\section*{Dose partition and late loss through a monolayer-doping cap}

\subsection*{Premises and conventions}

A sheet of dopant of dose $Q$ lies between silicon and a cap of thickness $H$. Wanted: the fraction $f(t)=Q_{\mathrm{Si}}(t)/Q$ that is in the silicon after an anneal of duration $t$. Doses are atoms per area and concentrations are atoms per volume.

\begin{enumerate}
\item The problem is one-dimensional. The cap fills $-H<x<0$ and the silicon fills $x>0$. The boundaries do not move.
\item In each medium the flux obeys Fick's law, $J=-D\,\partial_x C$, counted positive toward $+x$. The diffusivities $D_{\mathrm{Si}}$ and $D_{\mathrm{cap}}$ are positive constants. There is no drift, trapping or clustering.
\item For $t>0$ the interface stores no dopant and is in local equilibrium, $C_{\mathrm{Si}}(0,t)=m\,C_{\mathrm{cap}}(0,t)$. The segregation coefficient $m$ is a positive constant, defined as silicon over cap.
\item At $t=0$ the whole dose is mobile and sits at $x=0$. Both media are otherwise free of dopant: $C(x,0)=Q\,\delta(x)$.
\item The outer face of the cap is absorbing, $C_{\mathrm{cap}}(-H,t)=0$, and $C_{\mathrm{Si}}\to0$ as $x\to\infty$.
\end{enumerate}

Define the partition parameter $b$, the cap diffusion time $\tau$ and the ratio $r$:
\begin{equation}\label{eq:defs}
b=m\sqrt{\frac{D_{\mathrm{Si}}}{D_{\mathrm{cap}}}},\qquad
\tau=\frac{H^2}{D_{\mathrm{cap}}},\qquad
r=\frac{b-1}{b+1}.
\end{equation}
Since $b>0$, we have $|r|<1$. Also $1-r=2/(1+b)$.

A bar denotes the Laplace transform, $\bar g(p)=\int_0^\infty e^{-pt}g(t)\,dt$, with $p>0$. Two standard pairs are used, for $a\ge0$:
\begin{equation}\label{eq:pairs}
\frac{e^{-a\sqrt p}}{p}\;\leftrightarrow\;\operatorname{erfc}\frac{a}{2\sqrt t},
\qquad
\frac{e^{-a\sqrt p}}{\sqrt p}\;\leftrightarrow\;\frac{e^{-a^2/4t}}{\sqrt{\pi t}}.
\end{equation}

\subsection*{Transformed concentrations}

Conservation of dopant reads $\partial_tC+\partial_xJ=0$. With premise 4 its transform is
\begin{equation}\label{eq:cons}
p\,\bar C+\partial_x\bar J=Q\,\delta(x).
\end{equation}
Away from $x=0$ this is $D\,\partial_x^2\bar C=p\,\bar C$, solved in each medium by $\exp(\pm x\sqrt{p/D})$. Premise 5 selects the decaying exponential in the silicon and, in the cap, the combination that vanishes at $x=-H$. Premise 3 ties the two amplitudes together. With $z=\sqrt{p\tau}$ and $A=\bar C_{\mathrm{cap}}(0,p)$,
\begin{equation}\label{eq:prof}
\bar C_{\mathrm{Si}}=mA\,e^{-x\sqrt{p/D_{\mathrm{Si}}}},\qquad
\bar C_{\mathrm{cap}}=A\,\frac{\sinh[z(1+x/H)]}{\sinh z}.
\end{equation}

To fix $A$, integrate \eqref{eq:cons} over $-\epsilon<x<\epsilon$ and let $\epsilon\to0$. The interface stores nothing, so $\bar C$ has no delta function and the first term drops out:
\begin{equation}\label{eq:jump}
\bar J(0^+)-\bar J(0^-)=Q.
\end{equation}
Differentiate \eqref{eq:prof}, using $D_{\mathrm{cap}}z/H=\sqrt{pD_{\mathrm{cap}}}$ and $m\sqrt{D_{\mathrm{Si}}}=b\sqrt{D_{\mathrm{cap}}}$:
\begin{equation}\label{eq:flux}
\bar J(0^+)=bA\sqrt{pD_{\mathrm{cap}}},\qquad
\bar J(0^-)=-A\sqrt{pD_{\mathrm{cap}}}\,\coth z.
\end{equation}
Insert these in \eqref{eq:jump}:
\begin{equation}\label{eq:amp}
A=\frac{Q}{\sqrt{pD_{\mathrm{cap}}}\,(b+\coth z)}.
\end{equation}

\subsection*{Dose balance}

Integration of $\bar C_{\mathrm{Si}}$ over $x>0$ gives $mA\sqrt{D_{\mathrm{Si}}/p}$, that is
\begin{equation}\label{eq:QSi}
\bar Q_{\mathrm{Si}}=\frac{Q}{p}\,\frac{b}{b+\coth z}.
\end{equation}
Integration of $\bar C_{\mathrm{cap}}$ over the cap gives $AH(\cosh z-1)/(z\sinh z)$. The escaped dose $Q_{\mathrm{out}}$ is the time integral of $-J(-H,t)$, so its transform is $A\sqrt{pD_{\mathrm{cap}}}/(p\sinh z)$. With \eqref{eq:amp},
\begin{equation}\label{eq:rest}
\bar Q_{\mathrm{cap}}=\frac{Q}{p}\,\frac{\tanh(z/2)}{b+\coth z},\qquad
\bar Q_{\mathrm{out}}=\frac{Q}{p}\,\frac{1/\sinh z}{b+\coth z}.
\end{equation}
Because $\tanh(z/2)+1/\sinh z=\coth z$, the three transforms add to $Q/p$. Hence $Q_{\mathrm{Si}}+Q_{\mathrm{cap}}+Q_{\mathrm{out}}=Q$ at each $t>0$.

\subsection*{Inversion}

Put $E=e^{-2z}$, so that $\coth z=(1+E)/(1-E)$ and
\begin{equation}
b+\coth z=(1+b)\,\frac{1-rE}{1-E}.
\end{equation}
Write $(1-E)/(1-rE)=1-(1-r)E/(1-rE)$. Since $|rE|<1$, the geometric series converges, and \eqref{eq:QSi} becomes
\begin{equation}\label{eq:geo}
\bar f=\frac{b}{1+b}\left[\frac1p-(1-r)\sum_{n=1}^\infty r^{n-1}\,\frac{e^{-2n\sqrt{p\tau}}}{p}\right].
\end{equation}
Apply the first pair in \eqref{eq:pairs} with $a=2n\sqrt\tau$:
\begin{equation}\label{eq:erfc}
f(t)=\frac{b}{1+b}\left[1-(1-r)\sum_{n=1}^\infty r^{n-1}\operatorname{erfc}\!\left(n\sqrt{\tau/t}\right)\right].
\end{equation}
The $n$th term of the sum is bounded in magnitude by $|r|^{n-1}$ for all $t$. The series therefore converges uniformly and may be transformed term by term, which justifies the inversion.

A second form follows from $\operatorname{erfc}=1-\operatorname{erf}$ and $(1-r)\sum_{n\ge1}r^{n-1}=1$. The constant terms cancel:
\begin{equation}\label{eq:erf}
f(t)=\frac{2b}{(1+b)^2}\sum_{n=1}^\infty r^{n-1}\operatorname{erf}\!\left(n\sqrt{\tau/t}\right).
\end{equation}
So $f$ depends on the parameters through $b$ and $t/\tau$. For $b\ge1$ no weight $r^{n-1}$ is negative, and $f$ decreases monotonically with $t$.

\subsection*{Early time: the partition}

In \eqref{eq:erfc} each complementary error function is at most the first one, which vanishes as $t\to0^+$. The initial silicon fraction is therefore
\begin{equation}\label{eq:f0}
f_0=f(0^+)=\frac{b}{1+b}.
\end{equation}
The sum of the magnitudes of the weights, $(1-r)/(1-|r|)$, equals $1$ for $b\ge1$ and $1/b$ for $b<1$. This bounds the departure from $f_0$:
\begin{equation}\label{eq:earlybound}
\left|\frac{f}{f_0}-1\right|\le\max\!\left(1,\frac1b\right)\operatorname{erfc}\sqrt{\tau/t}.
\end{equation}

The profiles behind this partition follow on letting $H\to\infty$ at fixed $x$ and $p$. Then $\coth z\to1$ in \eqref{eq:amp}, and the cap profile in \eqref{eq:prof} tends to $A\exp(x\sqrt{p/D_{\mathrm{cap}}})$. The second pair in \eqref{eq:pairs} gives two half Gaussians:
\begin{equation}\label{eq:gauss}
C_{\mathrm{Si}}=\frac{f_0\,Q}{\sqrt{\pi D_{\mathrm{Si}}t}}\,e^{-x^2/4D_{\mathrm{Si}}t},\qquad
C_{\mathrm{cap}}=\frac{(1-f_0)\,Q}{\sqrt{\pi D_{\mathrm{cap}}t}}\,e^{-x^2/4D_{\mathrm{cap}}t}.
\end{equation}
Their heights are in the ratio $m$ and their widths in the ratio $\sqrt{D_{\mathrm{Si}}/D_{\mathrm{cap}}}$. The doses are in the ratio of the product, which is $b$. Both profiles have zero slope at $x=0$. In this limit no dopant crosses the interface for $t>0$, and the partition stays at $f_0$.

\subsection*{Late time: the loss law}

Integrate the inequalities $1-w^2\le e^{-w^2}\le1-w^2+w^4/2$ from $0$ to $y\ge0$:
\begin{equation}\label{eq:erfexp}
\operatorname{erf}y=\frac{2}{\sqrt\pi}\left[y-\frac{y^3}{3}+\rho(y)\right],\qquad 0\le\rho(y)\le\frac{y^5}{10}.
\end{equation}
Insert this in \eqref{eq:erf} with $y=n\sqrt{\tau/t}$. Two sums are needed. They follow from $\sum_{n\ge0}r^n=1/(1-r)$ by alternately differentiating and multiplying by $r$:
\begin{equation}\label{eq:S1}
\sum_{n=1}^\infty n\,r^{n-1}=\frac{1}{(1-r)^2}=\frac{(1+b)^2}{4},
\end{equation}
\begin{equation}\label{eq:S3}
\sum_{n=1}^\infty n^3r^{n-1}=\frac{1+4r+r^2}{(1-r)^4}=\frac{(1+b)^2(3b^2-1)}{8}.
\end{equation}
The remainders add to a term of order $(\tau/t)^{5/2}$, because $\sum n^5|r|^{n-1}$ converges. At fixed $b$,
\begin{equation}\label{eq:asym}
f(t)=b\sqrt{\frac{\tau}{\pi t}}\left[1-\frac{3b^2-1}{6}\,\frac{\tau}{t}+O\!\left(\frac{\tau^2}{t^2}\right)\right].
\end{equation}
Call the factor before the bracket $f_{\mathrm{late}}$. By \eqref{eq:defs}, $b\sqrt\tau=mH\sqrt{D_{\mathrm{Si}}}/D_{\mathrm{cap}}$. Under premises 1--5 the silicon dose thus decays, as $t\to\infty$, like
\begin{equation}\label{eq:late}
Q_{\mathrm{Si}}(t)\simeq Q\,f_{\mathrm{late}}=\frac{Q\,mH\sqrt{D_{\mathrm{Si}}}}{D_{\mathrm{cap}}\sqrt{\pi t}}.
\end{equation}
Equivalently $f_{\mathrm{late}}=\sqrt{\tau_L/\pi t}$, with the loss time
\begin{equation}\label{eq:tauL}
\tau_L=b^2\tau=\frac{m^2H^2D_{\mathrm{Si}}}{D_{\mathrm{cap}}^2}.
\end{equation}

For $b\ge1$ the error has a simple bound. Each error function lies between $2(y-y^3/3)/\sqrt\pi$ and $2y/\sqrt\pi$, and no weight in \eqref{eq:erf} is negative. Summing with \eqref{eq:S1} and \eqref{eq:S3},
\begin{equation}\label{eq:latebound}
0\le1-\frac{f}{f_{\mathrm{late}}}\le\frac{3b^2-1}{6}\,\frac{\tau}{t}<\frac{\tau_L}{2t}.
\end{equation}
So for $b\ge1$ the late law holds once $t\gg\tau_L$. Doubling $H$ leaves $f_0$ unchanged, multiplies $\tau$ and $\tau_L$ by four, and doubles the late dose \eqref{eq:late} at a given time.

\subsection*{Crossover for large $b$}

For $b\gg1$ the times $\tau$ and $\tau_L$ separate. Let $b\to\infty$ at fixed $u=t/\tau_L$, and put $\xi=n/b$, with step $\Delta\xi=1/b$. In \eqref{eq:erf} the weight $r^{n-1}$ tends to $e^{-2\xi}$, the prefactor behaves as $2\Delta\xi$, and the argument is $\xi/\sqrt u$. The series is a Riemann sum with an exponentially decaying bound, and tends to
\begin{equation}\label{eq:cross}
f_\infty=2\int_0^\infty e^{-2\xi}\operatorname{erf}\frac{\xi}{\sqrt u}\,d\xi
=\frac{2}{\sqrt{\pi u}}\int_0^\infty e^{-2\xi-\xi^2/u}\,d\xi
=e^{u}\operatorname{erfc}\sqrt u.
\end{equation}
The second step is an integration by parts. The third completes the square, $2\xi+\xi^2/u=(\xi/\sqrt u+\sqrt u)^2-u$. Solving $f_\infty=1/2$ numerically gives the time at which half the dose remains, $t_{1/2}=0.591\,\tau_L$.

The loss time can be read from the cap flux in \eqref{eq:flux}. As $z\to0$, $z\coth z\to1$, so
\begin{equation}
\bar J(0^-)\simeq-v\,\bar C_{\mathrm{Si}}(0,p),\qquad v=\frac{D_{\mathrm{cap}}}{mH}.
\end{equation}
The cap then acts on the silicon as a surface with escape velocity $v$, and \eqref{eq:tauL} is $\tau_L=D_{\mathrm{Si}}/v^2$.

\subsection*{Illustration: phosphorus under deposited silicon dioxide}

Take a model of a phosphorus monolayer on silicon, capped with deposited silicon dioxide and annealed at a fixed temperature under premises 1--5. All five parameters are assumed, and the results are those of the model: $Q=1$~nm$^{-2}$, $H=5$~nm, $m=10$, $D_{\mathrm{Si}}=10$~nm$^2$/s and $D_{\mathrm{cap}}=1$~nm$^2$/s.

Equations \eqref{eq:defs} and \eqref{eq:tauL} give $b=31.6$, $r=0.939$, $\tau=25$~s and $\tau_L=25000$~s. By \eqref{eq:f0} the silicon first takes the fraction $f_0=0.969$, and the oxide takes $0.031$.

The table compares the series \eqref{eq:erf} with the crossover form \eqref{eq:cross} and the late law \eqref{eq:late}. The series is summed to $N=400$ terms; the omitted tail is at most $f_0r^N$, below the last printed digit.

\begin{center}
\begin{tabular}{rrrr}
\hline
$t$ (s) & $f$ & $f_\infty$ & $f_{\mathrm{late}}$\\
\hline
$5$ & $0.9693$ & $0.9842$ & $39.9$\\
$100$ & $0.9301$ & $0.9325$ & $8.92$\\
$1000$ & $0.8086$ & $0.8090$ & $2.82$\\
$10000$ & $0.5536$ & $0.5536$ & $0.892$\\
$100000$ & $0.2554$ & $0.2554$ & $0.282$\\
$1000000$ & $0.0881$ & $0.0881$ & $0.0892$\\
\hline
\end{tabular}
\end{center}

In the first row $t<\tau$, and $f$ is close to $f_0$, as \eqref{eq:earlybound} requires. In the third row $t=40\,\tau$, yet $f_{\mathrm{late}}$ exceeds one: $t\gg\tau$ does not suffice for the late law. Half the dose remains at $t_{1/2}=1.48 \times 10^{4}$~s. By \eqref{eq:latebound}, $f$ lies within $5$\% of $f_{\mathrm{late}}$ for $t\ge2.50 \times 10^{5}$~s. In the last row the silicon holds $0.0881$~nm$^{-2}$, which is $1.2$\% below the $0.0892$~nm$^{-2}$ given by \eqref{eq:late}.

The series \eqref{eq:erf} is compared in the figure with the crossover form \eqref{eq:cross} and the late law \eqref{eq:late}, as functions of the anneal time at $b=31.6$ and $\tau=25$~s. On the logarithmic axes $f$ and $f_\infty$ nearly coincide: both are still close to $f_0$ at $t=\tau$ and bend over to a $t^{-1/2}$ decay around $\tau_L=25000$~s. The late law lies above them throughout and joins them only for $t\gg\tau_L$.

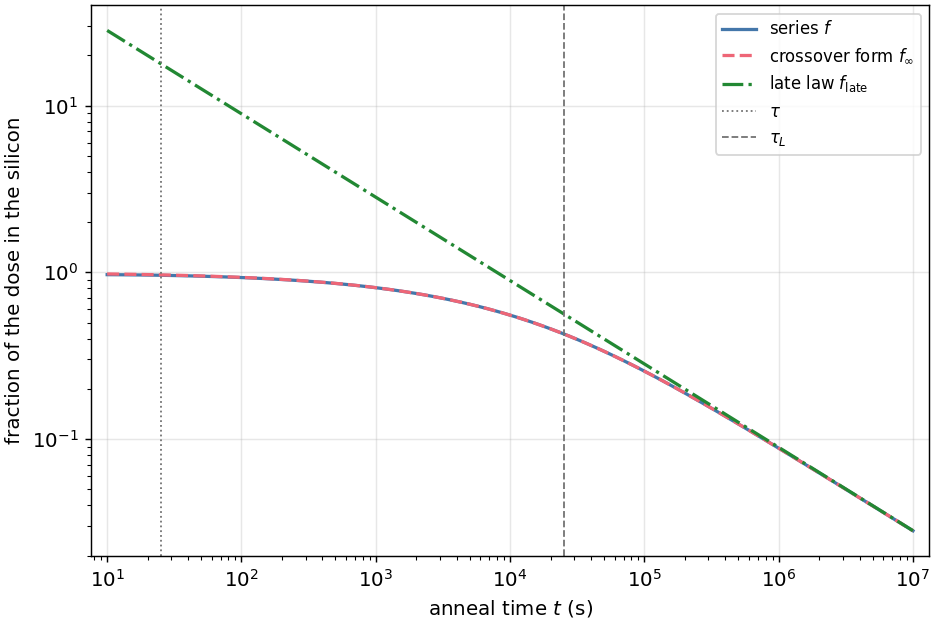

